\section*{Leeson conversion of amplifier phase noise in a 61 MHz disk-array oscillator}

\subsection*{Problem}

A micromechanical reference oscillator consists of an array of wine-glass-mode disks and a sustaining amplifier, connected in a loop. The array resonates at $f_0 = 61$ MHz with an unloaded quality factor $Q = 50000$. All other device parameters are assumed values of a model system, and the results belong to that model.

\paragraph{Resonator.} The array has an assumed number $N = 9$ of identical disks, coupled so that they vibrate in phase in a single mode. Between its drive and sense electrodes each disk acts as a linear series $RLC$ branch with an assumed motional resistance $R_1 = 18000\,\Omega$. The branches are connected in parallel. Their element values are constant, and the model contains no feedthrough or shunt capacitance.

\paragraph{Amplifier.} The amplifier senses the resonator current $i(t)$ through an assumed input resistance $R_\mathrm{in} = 250\,\Omega$. It drives the array from a sinusoidal voltage source $v(t)$ behind an assumed output resistance $R_\mathrm{out} = 250\,\Omega$. An ideal limiter holds the amplitude $V_0$ of this source constant, at the level that gives an assumed current $I_\mathrm{rms} = 0.1$ mA. The loop is tuned to resonance: the amplifier has neither delay nor static phase shift, so without noise $v$ is in phase with $i$. The output of the oscillator is $v(t)$, read by an ideal buffer.

\paragraph{Noise.} The amplifier is the sole noise source of the model. It adds a random phase $\psi(t)$ to the signal, with the spectral density
\begin{equation}
S_\psi(f) = b_0 + \frac{b_{-1}}{f}.
\label{eq:amp}
\end{equation}
The white part $b_0$ comes from an input-referred current noise of assumed density $S_i = 100\ \mathrm{pA^2/Hz}$, which adds to the sensed current without flowing through the resonator. The flicker part is an independent fluctuation of the amplifier's phase shift. Its coefficient is assumed not to depend on the current and to have the level $10\log_{10}(b_{-1}/\mathrm{rad^2}) = -100$ dB. The noise is taken to occupy the offsets from $f_1 = 1$ Hz to $f_2 = 100$ kHz.

\paragraph{Tasks.}
\begin{enumerate}
\item[(a)] Find the loaded quality factor, the half-bandwidth of the loaded resonator and the drive amplitude.
\item[(b)] Derive the spectrum $S_\phi(f)$ of the output phase in terms of $S_\psi(f)$. Find the frequency shift caused by a constant amplifier phase $\psi_0 = 0.001$ rad.
\item[(c)] Identify the power-law regions of $S_\phi(f)$ and tabulate the phase noise at each decade of offset from 10 Hz to 100 kHz.
\item[(d)] The target is a phase noise of $-110$ dBc/Hz at the offset $f_t = 100$ Hz. Decide whether it can be met by reducing the loading, by raising the current or by reducing the flicker noise.
\end{enumerate}

\paragraph{Conventions.} The symbol $f$ denotes the offset from the carrier, $\omega_0 = 2\pi f_0$ and $j^2 = -1$. A dot denotes a time derivative. Spectral densities are one-sided, and those of phases have the unit $\mathrm{rad^2/Hz}$, with the radian counted as a pure number. The phase noise is defined as $\mathcal{L}(f) = S_\phi(f)/2$, and its value in dBc/Hz is $10\log_{10}[\mathcal{L}(f)\cdot 1\,\mathrm{Hz}]$.

\subsection*{Solution}

\subsubsection*{(a) The loaded resonator}

Connecting $N$ identical branches in parallel divides the impedance by $N$ at every frequency. The array is therefore one series branch with the same $f_0$ and $Q$ as a single disk, and its elements are
\begin{equation}
\begin{aligned}
R_m &= \frac{R_1}{N} = 2000\,\Omega, \\
L_m &= \frac{Q R_m}{\omega_0} = 0.261\ \mathrm{H}, \\
C_m &= \frac{1}{\omega_0^2 L_m} = 0.0261\ \mathrm{fF}.
\end{aligned}
\end{equation}
The current also flows through both amplifier resistances, so the source $v$ sees the total resistance $R_T = R_m + R_\mathrm{in} + R_\mathrm{out} = 2500\,\Omega$. The loaded quality factor is
\begin{equation}
Q_L = \frac{\omega_0 L_m}{R_T} = Q\,\frac{R_m}{R_T}
= 50000\times\frac{2000\,\Omega}{2500\,\Omega} = 40000.
\end{equation}
At an angular frequency $\omega$ the impedance of the loop is
\begin{equation}
Z = R_T\left[1 + jQ_L\left(\frac{\omega}{\omega_0} - \frac{\omega_0}{\omega}\right)\right].
\label{eq:Z}
\end{equation}
Put $\omega = \omega_0 + 2\pi f$. To first order in $f/f_0$ the inner bracket equals $2f/f_0$, so $Z = R_T(1 + jf/f_L)$ with
\begin{equation}
f_L = \frac{f_0}{2Q_L} = \frac{61\ \mathrm{MHz}}{2\times 40000} = 762.5\ \mathrm{Hz}.
\label{eq:fL}
\end{equation}
At $f = \pm f_L$ the squared current for a fixed drive has fallen to half its peak value. Thus $f_L$ is the half-bandwidth of the loaded resonator; we call it the Leeson frequency. At resonance $Z = R_T$, and the drive amplitude is
\begin{equation}
V_0 = \sqrt{2}\,R_T I_\mathrm{rms}
= \sqrt{2}\times 2500\,\Omega\times 0.1\ \mathrm{mA} = 354\ \mathrm{mV}.
\end{equation}

\subsubsection*{(b) From amplifier phase to output phase}

\paragraph{Envelope equation.} Kirchhoff's voltage law for the loop, differentiated once, reads
\begin{equation}
L_m\frac{d^2 i}{dt^2} + R_T\frac{di}{dt} + \frac{i}{C_m} = \frac{dv}{dt}.
\end{equation}
Write $i = \mathrm{Re}[I(t)e^{j\omega_0 t}]$ and $v = \mathrm{Re}[V(t)e^{j\omega_0 t}]$, where $I$ and $V$ are complex envelopes. On substitution the term $-\omega_0^2 L_m I$ cancels $I/C_m$. Dividing the rest by $j\omega_0 R_T$ gives
\begin{equation}
\tau\dot I + I - \frac{V}{R_T}
= \frac{j}{\omega_0}\,\frac{d}{dt}\left(\frac{\tau}{2}\dot I + I - \frac{V}{R_T}\right),
\label{eq:full}
\end{equation}
with the time constant
\begin{equation}
\tau = \frac{2L_m}{R_T} = \frac{2Q_L}{\omega_0} = \frac{1}{2\pi f_L} = 0.209\ \mathrm{ms}.
\end{equation}
For an envelope component at offset $f$, the operator $\omega_0^{-1}d/dt$ has the magnitude $f/f_0$. Each term on the right of Eq.~\eqref{eq:full} is then at most $f/f_0$ times its partner on the left. We take $f \ll f_0$ and drop the right side:
\begin{equation}
\tau\dot I + I = \frac{V}{R_T}.
\label{eq:env}
\end{equation}

\paragraph{Phase response of the resonator.} Let $I = A e^{j\theta}$ and $V = V_0 e^{j\phi}$, so that $\theta(t)$ is the phase of the current and $\phi(t)$ is the output phase. Multiply Eq.~\eqref{eq:env} by $e^{-j\theta}$ and separate the real and imaginary parts:
\begin{equation}
\tau\dot A + A = \frac{V_0}{R_T}\cos(\phi - \theta), \qquad
\tau A\dot\theta = \frac{V_0}{R_T}\sin(\phi - \theta).
\label{eq:polar}
\end{equation}
We take $|\phi - \theta| \ll 1$ and work to first order in this difference. Once the start-up transient has decayed, the first equation gives $A = V_0/R_T$, and the second becomes
\begin{equation}
\tau\dot\theta = \phi - \theta.
\label{eq:lowpass}
\end{equation}
For components proportional to $e^{j2\pi ft}$, whose complex amplitudes we mark with a tilde, this means
\begin{equation}
H(f) = \frac{\tilde\theta}{\tilde\phi} = \frac{1}{1 + jf/f_L}.
\end{equation}
The resonator is thus a first-order low-pass filter for phase. The current follows changes of the drive phase at offsets well below $f_L$, and its response falls as $f_L/f$ well above.

\paragraph{Closing the loop.} The tuned amplifier copies the phase of the current and adds its own noise:
\begin{equation}
\phi = \theta + \psi.
\label{eq:loop}
\end{equation}
The difference $\phi - \theta$ is therefore $\psi$ itself. The linearisation requires a small amplifier phase and places no limit on the size of $\phi$. Inserting Eq.~\eqref{eq:loop} into Eq.~\eqref{eq:lowpass} gives $\dot\theta = \psi/\tau$, and hence
\begin{equation}
\phi(t) = \psi(t) + \frac{1}{\tau}\int_0^t \psi(t')\,dt' + \theta(0).
\label{eq:time}
\end{equation}
The amplifier phase reaches the output twice: once directly, and once integrated by the loop. The corresponding transfer function is
\begin{equation}
\frac{\tilde\phi}{\tilde\psi} = \frac{1}{1 - H(f)} = 1 + \frac{f_L}{jf}.
\end{equation}
A linear time-invariant filter multiplies a spectral density by the squared modulus of its transfer function. The two terms here are in quadrature, so their squares add without a cross term. The result is Leeson's formula,
\begin{equation}
\boxed{S_\phi(f) = S_\psi(f)\left[1 + \left(\frac{f_0}{2Q_L f}\right)^2\right].}
\label{eq:leeson}
\end{equation}
We call the bracket the conversion factor $G(f) = 1 + f_L^2/f^2$. For $f \gg f_L$ it tends to one, and the output carries the phase noise of the amplifier unchanged. For $f \ll f_L$ it multiplies that noise by $f_L^2/f^2$.

\paragraph{Constant phase.} By Eq.~\eqref{eq:time}, a constant $\psi_0$ makes the output phase grow at the rate $\psi_0/\tau$. This is a frequency shift
\begin{equation}
\Delta f = \frac{\psi_0}{2\pi\tau} = f_L\psi_0
= 762.5\ \mathrm{Hz}\times 0.001 = 0.7625\ \mathrm{Hz},
\end{equation}
or 12.5 parts per billion of the carrier. Equation~\eqref{eq:Z} confirms its size and sign. When the voltage leads the current by $\psi_0$, the loop must run where the impedance has the phase $\psi_0$. This requires $\tan\psi_0 = \Delta f/f_L$, which is the same shift to first order. The loop thus converts slow phase errors into frequency errors, and integrating frequency to phase supplies the factor $1/f^2$ in the spectrum.

\subsubsection*{(c) The output spectrum}

\paragraph{White level of the amplifier.} Resolve the current noise into parts in phase and in quadrature with the signal:
\begin{equation}
n(t) = n_c(t)\cos(\omega_0 t + \theta) - n_s(t)\sin(\omega_0 t + \theta).
\end{equation}
Two bands of width $df$ at $f_0 + f$ and $f_0 - f$ contribute $2S_i\,df$ to the variance of $n$. That variance is half the sum of the variances of $n_c$ and $n_s$, which are equal for stationary noise. Each of the two parts therefore has the density $2S_i$ at offset $f$.

To first order, $n_c$ changes the amplitude of the sensed current and is removed by the limiter, while $n_s$ changes its phase by $n_s/A$. With $A^2 = 2I_\mathrm{rms}^2$,
\begin{equation}
b_0 = \frac{2S_i}{A^2} = \frac{S_i}{I_\mathrm{rms}^2}
= \frac{100\ \mathrm{pA^2/Hz}}{(0.1\ \mathrm{mA})^2}
= 1.00 \times 10^{-14}\ \mathrm{rad^2/Hz}.
\end{equation}
The flicker coefficient is $b_{-1} = 1.00 \times 10^{-10}\ \mathrm{rad^2}$. The two terms of Eq.~\eqref{eq:amp} are equal at the flicker corner
\begin{equation}
f_c = \frac{b_{-1}}{b_0} = 10\ \mathrm{kHz}.
\end{equation}

\paragraph{Power-law regions.} Inserting Eq.~\eqref{eq:amp} into Eq.~\eqref{eq:leeson} gives
\begin{equation}
\begin{aligned}
S_\phi(f) &= b_0\left(1 + \frac{f_c}{f}\right)\left(1 + \frac{f_L^2}{f^2}\right) \\
&= \frac{b_{-1}f_L^2}{f^3} + \frac{b_0 f_L^2}{f^2} + \frac{b_{-1}}{f} + b_0.
\end{aligned}
\label{eq:terms}
\end{equation}
In this model $f_L < f_c$. Taking the larger term in each bracket then identifies three regions:
\begin{itemize}
\item For $f < f_L$ the largest term is $b_{-1}f_L^2/f^3$, the flicker noise converted by the loop.
\item For $f_L < f < f_c$ it is $b_{-1}/f$, the flicker noise passed directly to the output.
\item For $f > f_c$ it is the white floor $b_0$.
\end{itemize}
The $1/f^2$ term lies below the $1/f^3$ term for $f < f_c$ and below the floor for $f > f_L$. These two ranges together cover all offsets, so this oscillator has no region in which the $1/f^2$ term is the largest.

The plot below shows the phase noise $\mathcal{L}(f)$ together with the four terms of Eq.~\eqref{eq:terms}, each halved and expressed in dBc/Hz, for $Q_L = 40000$, $I_\mathrm{rms} = 0.1$ mA and a flicker level of $-100$ dB. The full result follows the $1/f^3$ term close to the carrier, bends towards the $1/f$ term at $f_L = 762.5$ Hz, and beyond $f_c = 10$ kHz approaches the floor of $-143.0$ dBc/Hz. The $1/f^2$ term overtakes the $1/f^3$ term only at $f_c$, where both already lie far below the floor.

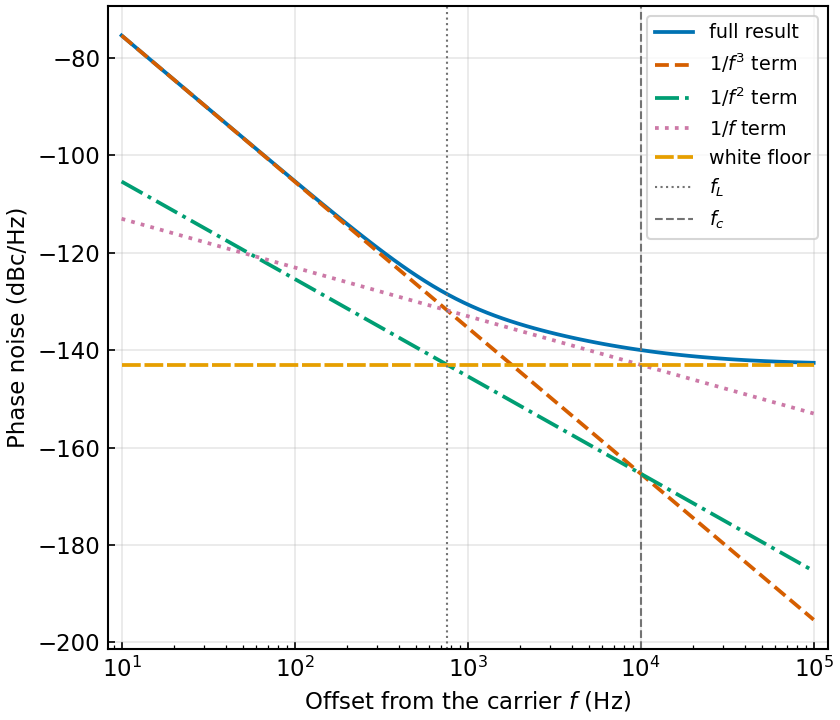

Close to the carrier, where $f$ is far below both corners,
\begin{equation}
S_\phi(f) \simeq \frac{b_{-3}}{f^3}, \qquad
b_{-3} = \frac{b_{-1}f_0^2}{4Q_L^2} = 5.81 \times 10^{-5}\ \mathrm{rad^2\,Hz^2}.
\label{eq:close}
\end{equation}
At fixed $b_{-1}$ and $f_0$, doubling $Q_L$ lowers this asymptote by 6.0 dB. The fractional frequency deviation $y = \dot\phi/\omega_0$ has the density $S_y = (f/f_0)^2 S_\phi$, which in this region equals $b_{-1}/(4Q_L^2 f)$. Flicker phase noise of the amplifier has become flicker frequency noise of the oscillator.

\paragraph{Numerical values.} At $f_t = 100$ Hz the amplifier noise is $S_\psi = 1.01 \times 10^{-12}\ \mathrm{rad^2/Hz}$, and
\begin{equation}
\begin{aligned}
G(f_t) &= 1 + \left(\frac{762.5\ \mathrm{Hz}}{100\ \mathrm{Hz}}\right)^2 = 59.1, \\
S_\phi(f_t) &= G(f_t)\,S_\psi(f_t) = 5.97 \times 10^{-11}\ \mathrm{rad^2/Hz}.
\end{aligned}
\end{equation}
Halving this and taking the logarithm gives $-105.25$ dBc/Hz. The asymptote of Eq.~\eqref{eq:close} alone gives $-105.37$ dBc/Hz.

The local slope follows from the product form of Eq.~\eqref{eq:terms}:
\begin{equation}
\frac{d\ln S_\phi}{d\ln f} = -\frac{f_c}{f + f_c} - \frac{2f_L^2}{f^2 + f_L^2}.
\end{equation}
Ten times this number is the slope in dB per decade. In the table, $S_\psi$ is in dB relative to $1\ \mathrm{rad^2/Hz}$, and $\mathcal{L}$ is the sum of the two preceding columns less 3.01 dB for the factor of one half.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$f$ (Hz) & $S_\psi$ (dB) & $G$ (dB) & $\mathcal{L}$ (dBc/Hz) & Slope (dB/decade) \\
\hline
10 & $-110.0$ & $37.6$ & $-75.4$ & $-30.0$ \\
100 & $-120.0$ & $17.7$ & $-105.2$ & $-29.6$ \\
1000 & $-129.6$ & $2.0$ & $-130.6$ & $-16.4$ \\
10000 & $-137.0$ & $0$ & $-140.0$ & $-5.1$ \\
100000 & $-139.6$ & $0$ & $-142.6$ & $-0.9$ \\
\hline
\end{tabular}
\end{center}

\subsubsection*{(d) Meeting the target}

The noise at $f_t$ must fall by 4.75 dB. Equation~\eqref{eq:leeson} is a product, so improvements of $G$ and of $S_\psi$ add in decibels.

\paragraph{Less loading.} Let $R_\mathrm{in}$ and $R_\mathrm{out}$ tend to zero while the current and $S_\psi$ stay fixed. Then $Q_L$ rises to $Q$, the Leeson frequency falls to $f_0/(2Q) = 610$ Hz, and $G(f_t)$ falls to 38.2. The improvement is at most 1.90 dB.

\paragraph{More current.} A larger current lowers $b_0$ and, by assumption, leaves $b_{-1}$ unchanged. Removing $b_0$ altogether would improve the noise at $f_t$ by
\begin{equation}
10\log_{10}\left(1 + \frac{f_t}{f_c}\right) = 0.04\ \mathrm{dB}.
\end{equation}
The two measures together reach at best $-107.19$ dBc/Hz, which misses the target.

\paragraph{Less flicker noise.} Keep the original loading and current, and write the target in linear form as $\mathcal{L}_t = 1.00 \times 10^{-11}\ \mathrm{Hz^{-1}}$. Solving $G(f_t)S_\psi(f_t)/2 \le \mathcal{L}_t$ for the flicker coefficient gives
\begin{equation}
b_{-1} \le f_t\left[\frac{2\mathcal{L}_t}{G(f_t)} - b_0\right] = 3.28 \times 10^{-11}\ \mathrm{rad^2}.
\end{equation}
The target is met if the flicker level falls by 4.84 dB to $-104.84$ dB. At the same white level, this moves the flicker corner from 10 kHz to 3.28 kHz.

\subsubsection*{Range of validity}

Equation~\eqref{eq:leeson} rests on a linear, noiseless series resonator with constant elements, an ideal limiter, a loop tuned to resonance without delay, and an output taken at the amplifier's voltage source. The derivation also used $f \ll f_0$ and $|\psi| \ll 1$. The largest offset gives $f_2/f_0 = 0.164\,\%$. Integrating Eq.~\eqref{eq:amp} over the noise band gives
\begin{equation}
\psi_\mathrm{rms} = \left[b_0(f_2 - f_1) + b_{-1}\ln\frac{f_2}{f_1}\right]^{1/2}
= 46.4\ \mu\mathrm{rad}.
\end{equation}
Both quantities are small compared with one, so the data of the problem satisfy the conditions under which Eqs.~\eqref{eq:env} and \eqref{eq:lowpass} were obtained.